# Logarithmic recovery of etch damage: predicting the response to a changed anneal

A plasma etch has left defects in a germanium surface, and the wafer is annealed at 550 K for 60 s. When the defects disappear by first-order kinetics over a broad band of barriers, the anneal removes those below an edge energy and leaves those above it. The position of this edge within the band fixes the remaining fraction, so the sign and size of a response follow from how a change moves the edge or the band.

## Model and reference anneal

We use four premises.

1. Each defect disappears independently, in a first-order step with rate $f e^{-E/kT}$. Here $E$ is its barrier, $f$ the attempt rate, $k$ Boltzmann's constant and $T$ the temperature.
2. All defects have the same $f$. Neither $f$ nor $E$ depends on temperature or time.
3. Before the anneal the barriers are uniformly distributed between $E_1>0$ and $E_2$. The band has the width $W=E_2-E_1$.
4. The temperature is constant during the hold time $t$. No defects are created during the hold, and none are removed before or after it.

We assume that the attempt rate equals the Debye frequency, $f=k\Theta_D/h$, with Planck's constant $h$ and the Debye temperature of germanium, $\Theta_D$ = 373 K (compiled value, Råsander 2015). For the band we assume $E_1$ = 1.2 eV and $E_2$ = 2.0 eV. The results below rest on these assumed parameters and belong to the model, not to germanium as a material.

| Reference quantity | Value |
|---|---|
| Temperature $T$ | 550 K |
| Hold time $t$ | 60 s |
| Thermal energy $kT$ | 47.4 meV |
| Attempt rate $f$ | 7.77 × 10¹² s⁻¹ |
| Band width $W$ | 0.80 eV |

## The question

Let $R$ be the fraction of the initial defects that remains after the hold. Start each time from the reference anneal and make one change. Does $R$ rise or fall, and by how much?

1. The hold is made 10 times longer.
2. The temperature is raised by 25 K.
3. The attempt rate is made 10 times smaller.
4. Every barrier is raised by 0.1 eV.
5. The band is widened by 0.2 eV, (a) at its top or (b) at its bottom.
6. The temperature is raised to 700 K.

We state each response as $\Delta R=R_\text{new}-R_\text{ref}$. It is a share of the initial number of defects, and a negative value means more recovery.

## The result to reason from

### The annealing edge

By premises 1, 2 and 4, a defect with barrier $E$ survives the hold with probability

$$s(E)=\exp\left(-ft\,e^{-E/kT}\right). \tag{1}$$

By premise 3, the remaining fraction is the average of $s$ over the band:

$$R=\frac{1}{W}\int_{E_1}^{E_2}s(E)\,dE. \tag{2}$$

As a function of $E$, the survival probability is a rounded step from 0 to 1. It takes the value $q$ at $E=kT[\ln(ft)-\ln(-\ln q)]$. It therefore climbs from 1/10 to 9/10 over an interval $kT\ln[\ln 10/\ln(10/9)]$, which is 0.146 eV in the reference anneal.

Taken over the whole real axis of $E$, the derivative $ds/dE$ is a normalised distribution. We define the **annealing edge** $E^*$ as its mean. With the substitution $u=ft\,e^{-E/kT}$ we have $s=e^{-u}$ and $E=kT[\ln(ft)-\ln u]$, so that

$$E^*=kT\int_0^\infty[\ln(ft)-\ln u]\,e^{-u}\,du=kT\Lambda,\qquad \Lambda=\ln(ft)+\gamma. \tag{3}$$

This uses $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, where $\gamma$ = 0.577 is Euler's constant.

### Integration over the band

The same substitution, with $dE=-kT\,du/u$, turns Eq. (2) into

$$R=\frac{kT}{W}\,[G(x_2)-G(x_1)],\qquad x_i=ft\,e^{-E_i/kT}. \tag{4}$$

Here $G(x)=\int_x^\infty e^{-u}\,du/u$ is the exponential integral, and $0<x_2<x_1$. The exponential integral obeys the identity

$$G(x)=-\gamma-\ln x+\operatorname{Ein}(x),\qquad \operatorname{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du.$$

We apply it to $G(x_2)$ and insert $-\ln x_2=E_2/kT-\ln(ft)$:

$$R=\frac{E_2-E^*}{W}+\frac{kT}{W}\,[\operatorname{Ein}(x_2)-G(x_1)]. \tag{5}$$

The first term is the **logarithmic law**,

$$R_\text{log}=\frac{E_2-E^*}{W}=\frac{E_2-kT[\ln(ft)+\gamma]}{E_2-E_1}. \tag{6}$$

It is the share of the band that lies above the edge, as if the rounded step were a sharp cut at $E^*$.

### The window in which the law holds

Measure the distances from the edge to the two band limits in units of $kT$:

$$a=\frac{E^*-E_1}{kT},\qquad b=\frac{E_2-E^*}{kT}.$$

In terms of these margins, $x_1=e^{a-\gamma}$ and $x_2=e^{-b-\gamma}$. Because $1-e^{-u}<u$ for positive $u$, we have $0<\operatorname{Ein}(x)<x$. Because $1/u<1/x$ for $u>x$, we have $0<G(x)<e^{-x}/x$. Equation (5) then bounds the error of the law:

$$-\frac{kT}{W}\,\frac{e^{-x_1}}{x_1}<R-R_\text{log}<\frac{kT}{W}\,x_2. \tag{7}$$

Both bounds shrink as the margins grow. We say that an anneal lies **in the window** when $a\ge3$ and $b\ge3$. At $a=3$ the factor $e^{-x_1}/x_1$ is 1.1 × 10⁻⁶, and at $b=3$ the factor $x_2$ is 0.028. In the window, the law is therefore off by less than 0.028 times $kT/W$.

For the reference anneal, $\Lambda$ = 34.4 and the edge lies at 1.63 eV. The margins are $a$ = 9.03 and $b$ = 7.85, and Eq. (6) gives

$R_\text{ref}$ = 0.465,

with an error bound of 1.3 × 10⁻⁵ from Eq. (7).

At the reference temperature, the window extends from $te^{3-a}$ = 0.144 s to $te^{b-3}$ = 7630 s. At the reference hold time, it extends from $E_1/[k(\Lambda-3)]$ = 444 K to $E_2/[k(\Lambda+3)]$ = 621 K.

## Change 1: a longer hold

**Reasoning.** A longer hold lets defects with higher barriers react, so the edge moves up and $R$ falls. Each factor of $e$ in time moves the edge by $kT$. The band is about 17 $kT$ wide, and a factor of 10 in time moves the edge by about 2.3 $kT$. We expect a drop of between 1/8 and 1/7.

**Calculation.** For $t\to mt$, Eq. (6) gives

$$\Delta R=-\frac{kT}{W}\ln m. \tag{8}$$

With $m$ = 10 the edge rises by 0.109 eV. The response is $\Delta R$ = -0.136, which leaves $R$ = 0.328. Equation (8) does not contain the starting time, so each further factor $m$ removes the same number of defects while the anneal stays in the window.

Differentiating Eq. (4) gives the slope inside or outside the window:

$$\frac{\partial R}{\partial\ln t}=-\frac{kT}{W}\left(e^{-x_2}-e^{-x_1}\right).$$

The bracket lies between 0 and 1. Equation (8) is thus an upper limit on the recovery that a longer hold can bring.

A second, identical anneal is the case $m=2$ and leaves $R$ = 0.424. If it removed the same proportion of the defects as the first anneal, it would leave $R_\text{ref}^2$ = 0.216. The difference follows from Eq. (1): doubling the time squares $s$, and the average of $s^2$ exceeds the square of the average by the variance of $s$ over the band. The first anneal has taken out the low barriers, and the second acts on a slower population.

## Change 2: a slightly higher temperature

**Reasoning.** Heating speeds up every defect, so $R$ falls. The factor $\Lambda$ does not depend on temperature, and the edge is therefore proportional to $T$. A rise of 25 K is 4.5 % of the reference temperature and moves the edge up by the same percentage. The edge energy is about twice the band width, so we expect $R$ to drop by about twice that relative rise, a little less than 1/10.

**Calculation.** For $T\to T+\Delta T$, Eq. (6) gives

$$\Delta R=-\frac{k\Lambda\,\Delta T}{W}=-\frac{E^*}{W}\,\frac{\Delta T}{T}. \tag{9}$$

At 575 K the edge lies at 1.70 eV. The response is $\Delta R$ = -0.093, which leaves $R$ = 0.372.

Equating Eqs. (8) and (9) gives the rate of exchange between time and temperature:

$$\ln m=\Lambda\,\frac{\Delta T}{T}.$$

The extra 25 K does the work of a hold 4.77 times longer at the reference temperature. Conversely, the longer hold of change 1 can be replaced by a rise of 36.9 K.

Two anneals $(T,t)$ and $(T',t')$ in the window leave the same fraction when they have the same edge. By Eq. (3) this condition reads

$$\ln\frac{t}{t'}=E^*\left(\frac{1}{kT}-\frac{1}{kT'}\right).$$

An Arrhenius plot of the time needed to reach a fixed $R$ therefore has the activation energy $E^*=E_2-RW$. This energy grows as recovery proceeds: it is 1.63 eV for the fraction left by the reference anneal and 1.70 eV for the fraction left by change 2.

## Change 3: a smaller attempt rate

**Reasoning.** Equation (1) contains $f$ and $t$ through their product. Dividing the attempt rate by $m$ is the same as dividing the hold time by $m$. The edge moves down and $R$ rises, by the amount by which it fell in change 1.

**Calculation.** For $f\to f/m$, Eq. (6) gives

$$\Delta R=+\frac{kT}{W}\ln m.$$

With $m$ = 10 the edge drops to 1.52 eV. The response is $\Delta R$ = +0.136, which leaves $R$ = 0.601.

This change also measures the weight of our assumption about $f$. The edge shifts by the relative amount $\ln m/\Lambda$, or 6.7 %, while the remaining damage grows by 29 % of its reference value. The second percentage is larger because $R$ is proportional to $E_2-E^*$, which here is smaller than $E^*$. The slope $-kT/W$ of $R$ against $\ln t$ does not contain $f$ and stays the same.

## Change 4: all barriers higher

**Reasoning.** The edge depends on $f$, $t$ and $T$, so it stays in place while the band slides up past it. A strip of the band that lay below the edge now lies above it, and $R$ rises. The shift is 1/8 of the band width, so we expect a rise of 1/8.

**Calculation.** For $E_1\to E_1+\delta$ and $E_2\to E_2+\delta$, the width is unchanged and Eq. (6) gives

$$\Delta R=+\frac{\delta}{W}.$$

With $\delta$ = 0.1 eV the response is $\Delta R$ = +0.125, which leaves $R$ = 0.590.

In Eq. (1), raising every barrier by $\delta$ is the same as dividing $f$ by $e^{\delta/kT}$. A hold longer by this factor, here 8.25, restores the reference fraction. Heating restores it when the edge rises by $\delta$, which takes $\Delta T=\delta/(k\Lambda)$ = 33.8 K. The compensating time grows exponentially with the shift, and the compensating temperature grows linearly.

## Change 5: a wider band

**Reasoning.** Keep the initial number of defects fixed and spread it over the wider band. The added strip then holds 1/5 of all defects, drawn evenly from the old band, in which about half survived. A strip added at the top lies above the edge and survives, so $R$ rises. A strip added at the bottom lies below the edge and is removed, so $R$ falls. In both cases the outcome changes for about half of 1/5 of the defects, and we expect a response of about 1/10 in size.

**Calculation.** Let the added width be $\varepsilon$. In case (a), $E_2\to E_2+\varepsilon$, and Eq. (6) gives $R_\text{new}=(R_\text{ref}W+\varepsilon)/(W+\varepsilon)$. In case (b), $E_1\to E_1-\varepsilon$, and it gives $R_\text{new}=R_\text{ref}W/(W+\varepsilon)$. The responses are

$$\Delta R_\text{a}=+(1-R_\text{ref})\,\frac{\varepsilon}{W+\varepsilon},\qquad \Delta R_\text{b}=-R_\text{ref}\,\frac{\varepsilon}{W+\varepsilon}.$$

With $\varepsilon$ = 0.2 eV they are +0.107 and -0.093. The rise is larger than the fall because $R_\text{ref}<1/2$. In both cases the slope against $\ln t$ shrinks by the factor $W/(W+\varepsilon)$ = 0.80.

A lower fraction need not mean fewer defects. Suppose that the strip is added at a fixed number $\rho$ of defects per unit area and unit barrier energy, so that the initial number grows. The fractions are the same as above, but the number remaining per unit area is $\rho(E_2-E^*)$, which does not contain $E_1$. Case (b) then leaves as many defects as the reference anneal, although $R$ is lower. Case (a) leaves more, by the relative amount $\varepsilon/(E_2-E^*)$ = 54 %.

## Change 6: a much higher temperature

**Reasoning.** For a positive barrier, $s$ in Eq. (1) falls as $T$ rises, so $R$ falls whether or not the anneal is in the window. The size cannot be scaled up from change 2, because the drop cannot exceed $R_\text{ref}$. The edge reaches the top of the band at $E_2/(k\Lambda)$ = 676 K, and at 700 K it lies above the band. The survivors are those in the foot of the step, close to $E_2$. The energy scale of that foot is $kT$, so we expect a remaining fraction below $kT/W$, which is now 0.075.

**Calculation.** The edge lies at 2.07 eV and the upper margin is $b$ = −1.20, outside the window. Equation (6) would give the negative fraction -0.090, so we return to Eq. (4). With $x_2$ = 1.86 it gives $R$ = 0.0045 and $\Delta R$ = -0.460. Less than 1/100 of the initial damage remains.

The dependence on time has changed as well. Dropping the positive term $G(x_1)$ from Eq. (4) and using the bound on $G$ gives

$$R<\frac{kT}{W}\,\frac{e^{-x_2}}{x_2},$$

which is 0.0063 here. Since $x_2$ is proportional to $t$, this bound decays exponentially, at the rate $fe^{-E_2/kT}$ of the slowest defects, with a further factor $1/t$. By Eq. (4), doubling the hold at 700 K leaves 8.9 % of the damage that was still present. Doubling the reference hold leaves 91 %.

## The answers side by side

The table sets the predictions of the logarithmic law against a numerical integration of Eq. (2). For the reference anneal that integration gives $R$ = 0.4648.

| Change | Smaller of $a$, $b$ | $\Delta R$, Eq. (6) | $\Delta R$, Eq. (2) |
|---|---|---|---|
| 1. Hold × 10 | 5.5 | -0.1364 | -0.1363 |
| 2. Temperature + 25 K | 6.0 | -0.0925 | -0.0924 |
| 3. Attempt rate ÷ 10 | 6.7 | +0.1364 | +0.1364 |
| 4. Barriers + 0.1 eV | 6.9 | +0.1250 | +0.1250 |
| 5a. $E_2$ + 0.2 eV | 9.0 | +0.1070 | +0.1070 |
| 5b. $E_1$ − 0.2 eV | 7.8 | -0.0930 | -0.0930 |
| 6. Temperature 700 K | -1.2 | -0.5551 | -0.4603 |

Changes 1 to 5 stay in the window, and for each of them the law gives the response to better than 1 %. Change 6 leaves the window, and the law overstates the drop.

The temperature is varied in the figure, which compares $R$ from Eq. (4) with the logarithmic law for a hold of 60 s and the reference band from 1.2 to 2.0 eV. In the window, between 444 K ($a=3$) and 621 K ($b=3$), the two curves fall along the same straight line. Farther out the full result levels off at 1 and at 0, while the law exceeds 1 below 405 K and turns negative above 676 K, where the edge leaves the band.

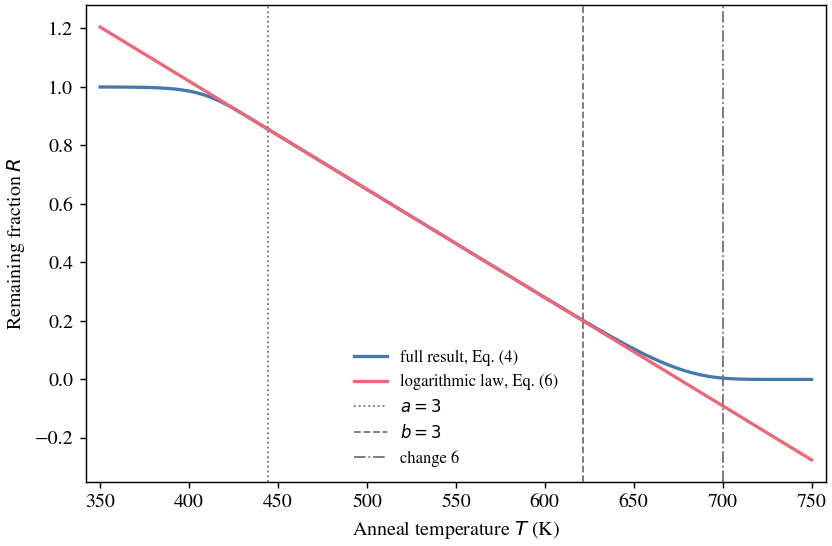

## Small changes combined

In the window, the total differential of Eq. (6) collects the responses in one line, with $R$ standing for $R_\text{log}$:

$$dR=-\frac{kT}{W}\left(\frac{dt}{t}+\frac{df}{f}+\Lambda\,\frac{dT}{T}\right)+\frac{R\,dE_1+(1-R)\,dE_2}{W}. \tag{10}$$

A small relative change of temperature counts $\Lambda$ = 34.4 times as much as the same relative change of time or attempt rate. To keep $R$ within ±0.01 of its reference value, the temperature must stay within ±2.7 K if the time is fixed. If the temperature is fixed, the time must stay within a factor of 1.18.

Equation (10) also shows which responses determine the parameters of the model. The slope $\partial R/\partial\ln t=-kT/W$ gives the band width. A recovery curve at one temperature cannot separate the attempt rate from the position of the band, because changes 3 and 4 displace it in the same way. The response to temperature separates them, since the ratio of $T\,\partial R/\partial T$ to $\partial R/\partial\ln t$ equals $\Lambda$. From it follow $f=e^{\Lambda-\gamma}/t$, then $E_2=kT\Lambda+RW$, and finally $E_1=E_2-W$.